## Appendix A. The rotatory strength sum rule

### A.1 Premises and definitions

SI units are used, and $e>0$ is the elementary charge. The molecule consists of nonrelativistic electrons of mass $m_e$ in a local potential, with fixed nuclei and no spin interactions. Its Hamiltonian $H$ has a complete orthonormal set of eigenstates $|n\rangle$ with energies $E_n$; sums over $n$ include any continuum. The ground state $|0\rangle$ is nondegenerate and lies below a gap, so that $\omega_n=(E_n-E_0)/\hbar\ge\omega_{\min}>0$ for $n\ne0$.

The electric and magnetic dipole operators are

$$\boldsymbol\mu=-e\sum_i\mathbf r_i,\qquad \mathbf m=-\frac{e}{2m_e}\sum_i\mathbf r_i\times\mathbf p_i. \tag{A1}$$

Both are Hermitian, and each Cartesian component is taken to give a vector of finite norm when applied to $|0\rangle$. With $A_{n0}=\langle n|A|0\rangle$, the rotatory strength of the transition $0\to n$ is

$$R_n=\operatorname{Im}\left(\boldsymbol\mu_{0n}\cdot\mathbf m_{n0}\right). \tag{A2}$$

This quantity is independent of the origin. Moving the origin by $\mathbf s$ leaves $\boldsymbol\mu_{0n}$ unchanged and adds $(e/2m_e)\,\mathbf s\times\sum_i\mathbf p_i$ to $\mathbf m$. Since $\mathbf p_i=(im_e/\hbar)[H,\mathbf r_i]$, the element $\mathbf m_{n0}$ gains $-(i\omega_n/2)\,\mathbf s\times\boldsymbol\mu_{n0}$. The change in $R_n$ is $-(\omega_n/2)\operatorname{Re}[\mathbf s\cdot(\boldsymbol\mu_{n0}\times\boldsymbol\mu_{n0}^*)]$, which vanishes because the cross product of a vector with its complex conjugate is purely imaginary.

### A.2 The sum rule

The Cauchy–Schwarz inequality and completeness give

$$\sum_{n\neq0}|R_n|\le\sum_{\alpha=x,y,z}\big\|\mu_\alpha|0\rangle\big\|\,\big\|m_\alpha|0\rangle\big\|<\infty, \tag{A3}$$

so the sum of the $R_n$ converges absolutely. The term $n=0$ may be added to it, because $\boldsymbol\mu_{00}$ and $\mathbf m_{00}$ are real and contribute no imaginary part. Closure, $\sum_n|n\rangle\langle n|=1$, then yields

$$\sum_{n\ne0}R_n=\operatorname{Im}\langle0|\boldsymbol\mu\cdot\mathbf m|0\rangle=\frac1{2i}\sum_\alpha\langle0|[\mu_\alpha,m_\alpha]|0\rangle. \tag{A4}$$

The second equality uses $\langle0|\mu_\alpha m_\alpha|0\rangle^*=\langle0|m_\alpha\mu_\alpha|0\rangle$. Operators of different electrons commute, and for one electron with $\mathbf L=\mathbf r\times\mathbf p$ the canonical commutators give $[r_\alpha,L_\beta]=i\hbar\sum_\gamma\epsilon_{\alpha\beta\gamma}r_\gamma$. Hence

$$[\mu_\alpha,m_\beta]=-\frac{ie\hbar}{2m_e}\sum_\gamma\epsilon_{\alpha\beta\gamma}\,\mu_\gamma. \tag{A5}$$

The Levi-Civita symbol vanishes for $\alpha=\beta$, and therefore

$$\boxed{\sum_{n\ne0}R_n=0.} \tag{A6}$$

### A.3 Improper symmetry

Let the molecule be invariant under an improper rotation about the origin, with orthogonal matrix $S$ and $\det S=-1$; reflection and inversion are special cases. The corresponding unitary operator $U$ commutes with $H$. Because $\boldsymbol\mu$ is a polar vector and $\mathbf m$ an axial vector,

$$U^\dagger\boldsymbol\mu U=S\boldsymbol\mu,\qquad U^\dagger\mathbf mU=-S\mathbf m.$$

Let $\Pi$ project onto one excited energy level. Then $U^\dagger\Pi U=\Pi$, while $U$ multiplies the nondegenerate ground state by a phase. Since $S$ preserves scalar products,

$$\langle0|\boldsymbol\mu\cdot\Pi\,\mathbf m|0\rangle=-\langle0|(S\boldsymbol\mu)\cdot\Pi\,(S\mathbf m)|0\rangle=-\langle0|\boldsymbol\mu\cdot\Pi\,\mathbf m|0\rangle=0. \tag{A7}$$

The imaginary part of the left side is the sum of $R_n$ over the level. Thus $R_n=0$ for every nondegenerate excited state, and the strengths within each degenerate level add to zero.

### A.4 Circular dichroism and optical rotation

Consider a dilute gas of $N$ ground-state molecules per unit volume, with fixed random orientations and lines of zero width. The light is weak and its wavelength is long compared with the molecule; the coupling is kept to first order in the wave number.

A wave travelling along $z$ has the field $\mathbf E=\mathcal E\operatorname{Re}(\mathbf e_\pm e^{-i\omega t})$ at the molecule, where $\mathbf e_\pm=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$ and the upper sign denotes left circular polarization. Because $\hat{\mathbf z}\times\mathbf e_\pm=\mp i\mathbf e_\pm$, the coupling is

$$-\boldsymbol\mu\cdot\mathbf E-\mathbf m\cdot\mathbf B=-\frac{\mathcal E}{2}\left(O_\pm e^{-i\omega t}+O_\pm^\dagger e^{i\omega t}\right),\qquad O_\pm=\mathbf e_\pm\cdot\left(\boldsymbol\mu\mp\frac{i\mathbf m}{c}\right).$$

The electric quadrupole enters at the same order. Its interference with $\boldsymbol\mu$ is a third-rank tensor symmetric in two indices; orientational averaging contracts this tensor with $\epsilon_{\alpha\beta\gamma}$ and gives zero.

The forward-scattered wave of the incident polarization is proportional to the induced value of $O_\pm^\dagger$. First-order perturbation theory gives its $e^{-i\omega t}$ amplitude as $\mathcal E\chi_\pm/2$. The orientational average of $|\mathbf e_\pm\cdot\mathbf v|^2$ is $|\mathbf v|^2/3$ for any molecule-fixed vector $\mathbf v$, so

$$\chi_\pm=\frac1{3\hbar}\sum_{n\ne0}\left[\frac{|\boldsymbol\mu_{n0}\mp i\mathbf m_{n0}/c|^2}{\omega_n-\omega}+\frac{|\boldsymbol\mu_{n0}\pm i\mathbf m_{n0}/c|^2}{\omega_n+\omega}\right], \tag{A8}$$

where $\omega$ carries an infinitesimal positive imaginary part. To first order in $N$ the refractive indices are $\eta_\pm=1+N\chi_\pm/2\epsilon_0$. Expanding the squares gives

$$|\boldsymbol\mu_{n0}-i\mathbf m_{n0}/c|^2-|\boldsymbol\mu_{n0}+i\mathbf m_{n0}/c|^2=4R_n/c,$$

and subtraction of the two indices leads to Rosenfeld's formula,

$$\Phi(\omega)\equiv\frac{\omega}{2c}(\eta_+-\eta_-)=\frac{2N}{3\epsilon_0c^2\hbar}\sum_{n\ne0}\frac{\omega^2R_n}{\omega_n^2-\omega^2}. \tag{A9}$$

Linearly polarized light is an equal superposition of the two circular waves, and its plane turns by half their phase difference. Thus $\operatorname{Re}\Phi$ is the rotation per unit length, positive when clockwise for an observer facing the source.

**Circular dichroism.** The intensities decay as $\exp(-2\omega z\operatorname{Im}\eta_\pm/c)=10^{-\varepsilon_\pm Nz/N_A}$, which defines the molar absorption coefficients $\varepsilon_\pm$, with $N_A$ the Avogadro constant. Their difference is $\Delta\varepsilon=\varepsilon_+-\varepsilon_-=4N_A\operatorname{Im}\Phi/(N\ln10)$. For $\omega>0$ the imaginary part of $\omega/(\omega_n^2-\omega^2)$ is $(\pi/2)\delta(\omega-\omega_n)$, so

$$\int_0^\infty\frac{\Delta\varepsilon}{\omega}\,d\omega=\frac{4\pi N_A}{3\epsilon_0c^2\hbar\ln10}\sum_{n\ne0}R_n=0. \tag{A10}$$

A circular dichroism spectrum that does not vanish identically must therefore take both signs.

**Low frequency.** For $0<\omega<\omega_{\min}$ the magnitude of the sum in (A9) is at most $\omega^2\sum_n|R_n|/(\omega_{\min}^2-\omega^2)$. The rotation therefore vanishes at least as fast as $\omega^2$. This limit follows from the gap and (A3), without the sum rule.

**High frequency.** To avoid the resonances, set $\omega=|\omega|e^{i\vartheta}$ with fixed $0<\vartheta\le\pi/2$. Then $|\omega_n-\omega|\ge|\omega|\sin\vartheta$ and $|\omega_n+\omega|\ge|\omega|$. Each factor $\omega^2/(\omega_n^2-\omega^2)$ is thus bounded in magnitude by $1/\sin\vartheta$ and tends to $-1$. By (A3) and dominated convergence,

$$\lim_{|\omega|\to\infty}\Phi(\omega)=-\frac{2N}{3\epsilon_0c^2\hbar}\sum_{n\ne0}R_n=0. \tag{A11}$$

The same limit holds along the real axis if all transitions with $R_n\ne0$ lie below some finite frequency. Both limits are properties of the long-wavelength expression (A9).

### A.5 An electron on a helix

Let one electron move freely between hard walls on a single turn of a helix of radius $a$ and pitch $2\pi b$, right-handed for $b>0$:

$$\mathbf r(u)=(a\cos u,\;a\sin u,\;bu),\qquad-\pi\le u\le\pi.$$

With $\ell^2=a^2+b^2$, the arc length element is $\ell\,du$, and the model Hamiltonian is $H=-(\hbar^2/2m_e\ell^2)\,\partial_u^2$. Its states are labelled $j=1,2,\dots$, with $j=1$ now the ground state. The eigenfunctions, normalized with respect to $du$, and the transition frequencies are

$$\psi_j=\frac1{\sqrt\pi}\sin\frac{j(u+\pi)}2,\qquad\omega_j=(j^2-1)\,\Omega,\qquad\Omega=\frac{\hbar}{8m_e\ell^2}. \tag{A12}$$

The momentum on the curve is defined by $\mathbf p=(im_e/\hbar)[H,\mathbf r]=-(i\hbar/\ell^2)(\mathbf r'\partial_u+\mathbf r''/2)$, where primes denote derivatives. It follows that

$$\mathbf L=-\frac{i\hbar}{\ell^2}\left(\mathbf F'\partial_u+\tfrac12\mathbf F''\right)=\frac{im_e}{\hbar}[H,\mathbf F],\qquad\mathbf F'=\mathbf r\times\mathbf r', \tag{A13}$$

and integration of $\mathbf r\times\mathbf r'$ gives

$$\mathbf F=\big(-ab\,(2\cos u+u\sin u),\;ab\,(u\cos u-2\sin u),\;a^2u\big).$$

Both $\mathbf F'$ and $\mathbf F''=\mathbf r\times\mathbf r''$ are perpendicular to $\mathbf r$. Hence $\boldsymbol\mu\cdot\mathbf m=0$, and the first equality of (A4) establishes the sum rule for the constrained electron.

Since $\mathbf F\psi_1$ vanishes at the walls, $H$ in (A13) may act on either state in a matrix element. This gives $\mathbf m_{j1}=-(ie\omega_j/2)\mathbf F_{j1}$ and

$$R_j=\tfrac12e^2\omega_j\,\mathbf r_{1j}\cdot\mathbf F_{j1}. \tag{A14}$$

The product $\psi_1\psi_j$ is even in $u$ for odd $j$ and odd for even $j$. Define $g_j(q)$ as $\langle1|\cos qu|j\rangle$ in the first case and $\langle1|\sin qu|j\rangle$ in the second. Writing $\psi_1\psi_j$ as a difference of two cosines and integrating gives

$$g_j(q)=-\frac{16jq}{\pi\,[4q^2-(j-1)^2]\,[4q^2-(j+1)^2]}\times\begin{cases}\sin\pi q,&j\text{ odd},\\ \cos\pi q,&j\text{ even}.\end{cases}$$

Differentiation with respect to $q$ supplies the elements containing a factor $u$. The $x$ components contribute for odd $j$, and the $y$ and $z$ components for even $j$. In both cases

$$\frac{R_j}{R_*}=\frac{j^2-1}{16}\Big\{g_j(1)\big[g_j'(1)-2g_j(1)\big]+g_j'(0)^2\Big\},\qquad R_*=\frac{e^2\hbar\,a^2b}{m_e\ell^2}. \tag{A15}$$

For odd $j$, $g_j'(0)=0$. For odd $j\ge5$, $g_j(1)$ vanishes as well, while for $j=3$ the limit $q\to1$ gives $g_3(1)=-1/2$ and $g_3'(1)=-7/12$. For even $j$,

$$g_j(1)=\frac{16j}{\pi(j^2-1)(j^2-9)},\qquad\frac{g_j'(1)}{g_j(1)}=1+\frac{16(j^2-3)}{(j^2-1)(j^2-9)},\qquad g_j'(0)=-\frac{16j}{\pi(j^2-1)^2}.$$

Substitution in (A15) yields

$$\frac{R_j}{R_*}=\begin{cases}\dfrac{2^9\,j^2(5j^2-21)}{\pi^2(j^2-1)^3(j^2-9)^3},&j\text{ even},\\[2ex] -\dfrac5{48},&j=3,\\[1.5ex] 0,&j=5,7,\dots\end{cases} \tag{A16}$$

All strengths change sign under the reflection $b\to-b$ and vanish for the planar curve $b=0$, in agreement with (A7).

The series can be summed independently of closure. The expression for even $j$ is an even rational function that vanishes at $j=0$ and has triple poles at $j=\pm1,\pm3$. Expand it in partial fractions and sum symmetrically over all even integers, so that the distance from each pole runs over all odd integers. Terms of first and third order cancel in pairs, and each inverse square sums to $\pi^2/4$. The coefficient of $(j\mp1)^{-2}$ is $5/(4\pi^2)$, and that of $(j\mp3)^{-2}$ is $-5/(6\pi^2)$. Halving the sum over the four poles gives

$$\sum_{j=2,4,\dots}\frac{R_j}{R_*}=\frac14\left(\frac54-\frac56\right)=\frac5{48}. \tag{A17}$$

The even transitions, all positive for $b>0$, together cancel the single negative transition $j=3$.

### A.6 Numerical illustration

Take a right-handed turn of radius 0.30 nm and pitch 0.60 nm. Then $\hbar\Omega$ is 0.0961 eV and $R_*$ is 8.33 D $\mu_B$, where D is the debye and $\mu_B$ the Bohr magneton. Equations (A12) and (A16) give the five lowest transitions of nonzero strength:

| $j$ | $\hbar\omega_j$ (eV) | $R_j$ (D $\mu_B$) | Running sum (D $\mu_B$) |
|---|---|---|---|
| 2 | 0.288 | 0.512 | 0.512 |
| 3 | 0.769 | −0.868 | −0.356 |
| 4 | 1.44 | 0.352 | −0.00317 |
| 6 | 3.36 | 0.00293 | −2.36 × 10⁻⁴ |
| 8 | 6.05 | 1.99 × 10⁻⁴ | −3.70 × 10⁻⁵ |

The three lowest transitions leave a remainder whose magnitude is 0.18% of $\sum_j|R_j|=5R_*/24$.

For a model gas of such helices with an assumed number density of 10¹⁸ cm$^{-3}$, equation (A9) gives the following rotations:

| $\omega/\Omega$ | $\hbar\omega$ (eV) | Rotation (rad/m) |
|---|---|---|
| 1 | 0.0961 | 0.0127 |
| 5 | 0.480 | −0.322 |
| 50 | 4.80 | −0.00397 |

At the highest of these frequencies the product of the wave number and the arc length $2\pi\ell$ is 0.048, so the long-wavelength premise is met. There the transition $j=2$ alone would give −0.126 rad/m, and the other transitions cancel all but 3.1% of this value.

The real part of $\Phi$ for this gas is plotted against $|\omega|/\Omega$ along the ray $\omega=|\omega|e^{i\vartheta}$, with $\vartheta=0.1$ to keep the resonances finite. It swings from positive to negative near $\omega_2$ and in the opposite sense near $\omega_3$, because the two strengths differ in sign. At high frequency the contribution of $j=2$ alone levels off at −0.126 rad/m, whereas the sum over the transitions tends to zero, as (A11) requires.

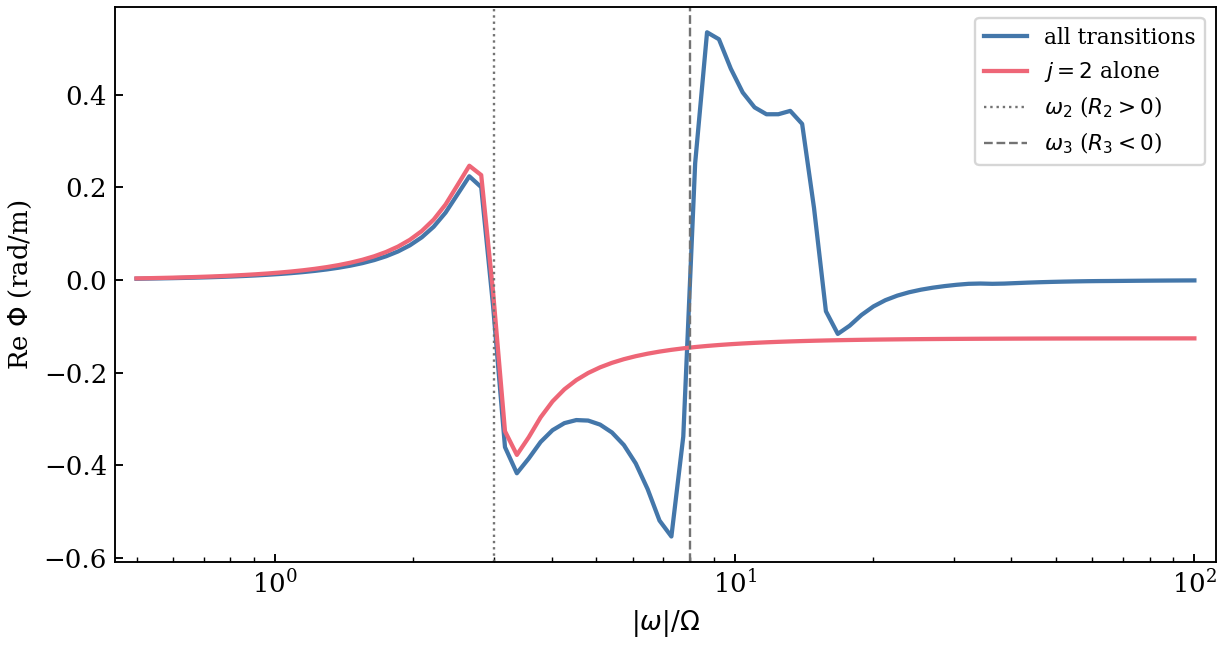

